# Square-gradient profile and surface tension: a misplaced factor of two

## Statement

Two fluid phases of number densities $\rho_v<\rho_l$ coexist across a planar interface normal to $z$. In the van der Waals square-gradient model, the excess grand potential per unit area is

$$\Omega[\rho]=\int_{-\infty}^{\infty}\Big[\Delta\omega(\rho)+\frac m2\,\rho'^2\Big]dz\equiv U+G. \tag{1}$$

Here $\rho'=d\rho/dz$, the coefficient $m>0$ is constant, and $U$ and $G$ are the integrals of the local and gradient terms. The well is $\Delta\omega=f(\rho)-\mu\rho-\omega_0$, where $f$ is the free-energy density of the uniform fluid, $\mu$ the chemical potential at coexistence, and $\omega_0$ the common value of $f-\mu\rho$ in the two phases.

We assume that $\Delta\omega$ is smooth, vanishes with positive curvature at $\rho_v$ and $\rho_l$, and is positive elsewhere. Profiles tend to $\rho_l$ as $z\to-\infty$ and to $\rho_v$ as $z\to+\infty$. The surface tension $\gamma$ is the minimum of $\Omega$ over such profiles.

**General well.** The minimising profile and the tension obey

$$\frac m2\,\rho'^2=\Delta\omega,\qquad \gamma=\int_{\rho_v}^{\rho_l}\sqrt{2m\,\Delta\omega}\;d\rho. \tag{2}$$

**Quartic well.** Let $\Delta\omega=B(\rho-\rho_v)^2(\rho-\rho_l)^2$ with $B>0$, and put $\Delta\rho=\rho_l-\rho_v$ and $\rho_c=(\rho_l+\rho_v)/2$. With the interface centred at $z=0$,

$$\rho=\rho_c-\frac{\Delta\rho}{2}\tanh\frac{z}{2\xi},\qquad \xi=\frac{1}{\Delta\rho}\sqrt{\frac{m}{2B}},\qquad \gamma=\frac{m\,\Delta\rho^2}{6\xi}. \tag{3}$$

For a regular solution approaching its critical temperature $T_c$, this gives $\gamma\propto(T_c-T)^{3/2}$.

## A wrong attempt

**The following derivation is wrong, and so are its results, which carry the subscript w.**

*Step 1.* Define the tension through (1).

*Step 2.* Write the first integral, "gradient term equals local term", as

$$m\,\rho'^2=\Delta\omega. \tag{W1}$$

*Step 3.* The decreasing solution has $dz=-\sqrt{m/\Delta\omega}\,d\rho$. With the abbreviation

$$J=\int_{\rho_v}^{\rho_l}\sqrt{m\,\Delta\omega}\;d\rho,$$

the two parts of (1) become $U_w=J$ and $G_w=J/2$, so

$$\gamma_w=\tfrac32 J. \tag{W2}$$

*Step 4.* For the quartic well, (W1) reads $\rho'=-\sqrt{B/m}\,(\rho_l-\rho)(\rho-\rho_v)$. Its solution is a tanh profile of the form in (3), with length $\xi_w$. Since $J=\sqrt{mB}\,\Delta\rho^3/6$,

$$\xi_w=\frac{1}{\Delta\rho}\sqrt{\frac mB},\qquad \gamma_w=\frac{m\,\Delta\rho^2}{4\xi_w}. \tag{W3}$$

## The symptom

The result has the right dimensions and the right tanh shape, but the profile is not a minimum. To see this without knowing the answer, stretch any profile, $\rho(z)\to\rho(z/\lambda)$ with $\lambda>0$. The boundary values are unchanged, and

$$\Omega(\lambda)=\lambda U+\frac{G}{\lambda}. \tag{4}$$

A minimiser must have $d\Omega/d\lambda=0$ at $\lambda=1$, which requires $U=G$. Step 3 found $U_w=2G_w$ instead.

For the wrong profile, (4) is $J[\lambda+1/(2\lambda)]$. It is smallest at $\lambda=1/\sqrt2$, where it equals $\sqrt2\,J<\tfrac32J$. Compressing the supposed equilibrium profile therefore lowers its grand potential.

## The faulty line

The fault is (W1). Differentiating it gives $2m\rho''=d\Delta\omega/d\rho$, the Euler–Lagrange equation of a functional with gradient term $m\rho'^2$. Step 3 then inserts its solution into (1), whose gradient term is $(m/2)\rho'^2$. One symbol has served for two coefficients that differ by a factor of two.

The convention without the half describes the same fluid if its coefficient has its own name. A gradient term $\kappa\rho'^2$ with $\kappa=m/2$ turns (2) into

$$\kappa\rho'^2=\Delta\omega,\qquad \gamma=2\int_{\rho_v}^{\rho_l}\sqrt{\kappa\,\Delta\omega}\;d\rho .$$

## The mended derivation

The Euler–Lagrange equation of (1) is

$$m\rho''=\frac{d\Delta\omega}{d\rho}. \tag{5}$$

Multiply by $\rho'$ and use $\rho'\rho''=\tfrac12(\rho'^2)'$. It follows that $(m/2)\rho'^2-\Delta\omega$ is constant. Both terms vanish in the bulk phases, so the constant is zero. This is the first integral in (2), and it satisfies $U=G$. Then

$$\gamma=2G=m\int_{-\infty}^{\infty}\rho'^2\,dz=\int_{\rho_v}^{\rho_l}\sqrt{2m\,\Delta\omega}\;d\rho=\sqrt2\,J.$$

To prove that this is the minimum, complete the square:

$$\Delta\omega+\frac m2\rho'^2=\frac m2\Big(\rho'+\sqrt{2\Delta\omega/m}\Big)^2-\rho'\sqrt{2m\,\Delta\omega}.$$

The last term, with its sign, integrates to $\sqrt2\,J$ for every admissible profile. The square is non-negative and vanishes on the decreasing solution of (2).

For the quartic well that solution obeys $\rho'=-\sqrt{2B/m}\,(\rho_l-\rho)(\rho-\rho_v)$. The tanh profile has

$$\rho'=-\frac{\Delta\rho}{4\xi}\,\mathrm{sech}^2\frac{z}{2\xi},\qquad (\rho_l-\rho)(\rho-\rho_v)=\frac{\Delta\rho^2}{4}\,\mathrm{sech}^2\frac{z}{2\xi},$$

so it solves the equation when $1/\xi=\Delta\rho\sqrt{2B/m}$. Finally $\gamma=\sqrt{2mB}\,\Delta\rho^3/6=m\Delta\rho^2/(6\xi)$, which completes (3).

For a general well, linearising (5) about a bulk density gives exponential tails with decay length

$$\xi=\left(\frac{m}{d^2\Delta\omega/d\rho^2}\right)^{1/2}, \tag{6}$$

with the curvature taken in that phase. For the quartic well this is the $\xi$ of (3).

## Size of the error in a model of liquid Ga–Bi

Model the miscibility gap as a regular solution of constant total number density $n$. Let $x$ be the Bi mole fraction and $\rho=nx$. The labels $v$ and $l$ now denote the Bi-poor and Bi-rich liquids, and $\mu$ is the chemical potential for exchanging Ga for Bi. Take

$$f=n\big\{k_BT\,[x\ln x+(1-x)\ln(1-x)]+2k_BT_c\,x(1-x)\big\},\qquad m=\frac{2k_BT_c\,\ell^2}{n},$$

where the temperature-independent length $\ell$ fixes $m$ in the convention of (1).

With $u=2x-1$ and $\theta=T/T_c$, the free-energy density is $nk_BT_c\,\varphi(u)$ plus a term independent of $u$, where

$$\varphi(u)=\frac\theta2\big[(1+u)\ln(1+u)+(1-u)\ln(1-u)\big]-\frac{u^2}{2}.$$

Because $\varphi$ is even, the common tangent is horizontal and $\mu=0$. For $\theta<1$ the phases lie at $u=\pm u_b$, where $u_b$ is the positive root of $u_b=\theta\,\mathrm{artanh}\,u_b$. Hence $\Delta\omega=nk_BT_c[\varphi(u)-\varphi(u_b)]$, and (2) and (6) give

$$\gamma=nk_BT_c\,\ell\int_{-u_b}^{u_b}\sqrt{\varphi(u)-\varphi(u_b)}\;du,\qquad \xi=\frac{\ell}{\sqrt{2\,[\theta/(1-u_b^2)-1]}}. \tag{7}$$

Let $t=1-\theta\to0$. For $u$ of order $\sqrt t$, $\varphi=-tu^2/2+u^4/12+O(t^3)$. To leading order the well is quartic, with $u_b^2=3t$, $\Delta\rho=n\sqrt{3t}$ and $B=4k_BT_c/(3n^3)$. Equation (3) then yields

$$\xi\simeq\frac{\ell}{2\sqrt t},\qquad \gamma\simeq2nk_BT_c\,\ell\;t^{3/2}, \tag{8}$$

which proves the stated power law.

For any admissible well, (W1) makes the slope at each density smaller by $\sqrt2$. The wrong profile is thus the true one stretched by $\sqrt2$, and

$$\frac{\xi_w}{\xi}=\sqrt2,\qquad \frac{\gamma_w}{\gamma}=\frac{3}{2\sqrt2}.$$

The width is too large by 41.4 % and the tension by 6.07 %. Neither ratio depends on temperature, so the exponent 3/2 cannot reveal the slip.

Assume the model parameters $T_c$ = 540 K, $n$ = 40 nm⁻³ and $\ell$ = 0.3 nm. The values below follow from (7) and belong to this model, not to the real alloy.

| $T$ (K) | $x$, Bi-poor liquid | $\xi$ (nm) | $\xi_w$ (nm), wrong | $\gamma$ (mJ/m²) | $\gamma_w$ (mJ/m²), wrong |
|---|---|---|---|---|---|
| 535 | 0.417 | 1.55 | 2.19 | 0.159 | 0.168 |
| 520 | 0.336 | 0.753 | 1.07 | 1.26 | 1.33 |
| 500 | 0.271 | 0.513 | 0.726 | 3.50 | 3.72 |

The tension suffers less than the width because $\Omega$ is stationary at the true profile. Applied to that profile, (4) gives $\Omega(\lambda)/\gamma=1+(\lambda-1)^2/(2\lambda)$, which is of second order in $\lambda-1$.

The shortcuts $\gamma=2U$ and $\gamma=2G$ change at first order, as $\lambda$ and $1/\lambda$. On the wrong profile they give $\sqrt2\,\gamma$ and $\gamma/\sqrt2$. At 500 K the three expressions $2U$, $U+G$ and $2G$ therefore return 4.96, 3.72 and 2.48 mJ/m², whereas on the mended profile all three equal 3.50 mJ/m².

Stretching the true profile by $\lambda$, as in (4), gives the curves of $U+G$, $2U$ and $2G$ shown here, which in units of $\gamma$ are the same for every admissible well and every temperature. They meet only at $\lambda=1$, where $U+G$ has its minimum. At the wrong profile, $\lambda=\sqrt2$, the sum has risen by only 6.07 %, while $2U$ is 41.4 % too high and $2G$ is 29.3 % too low.

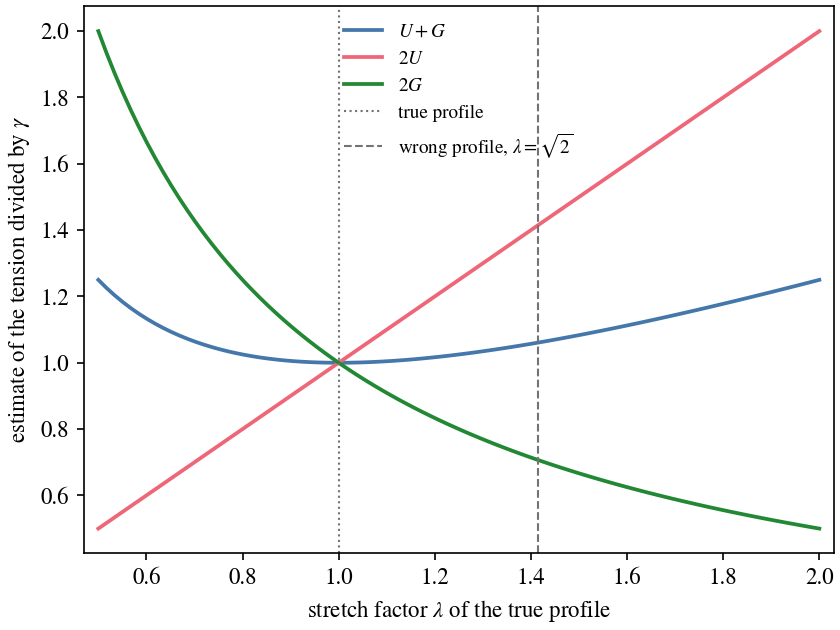

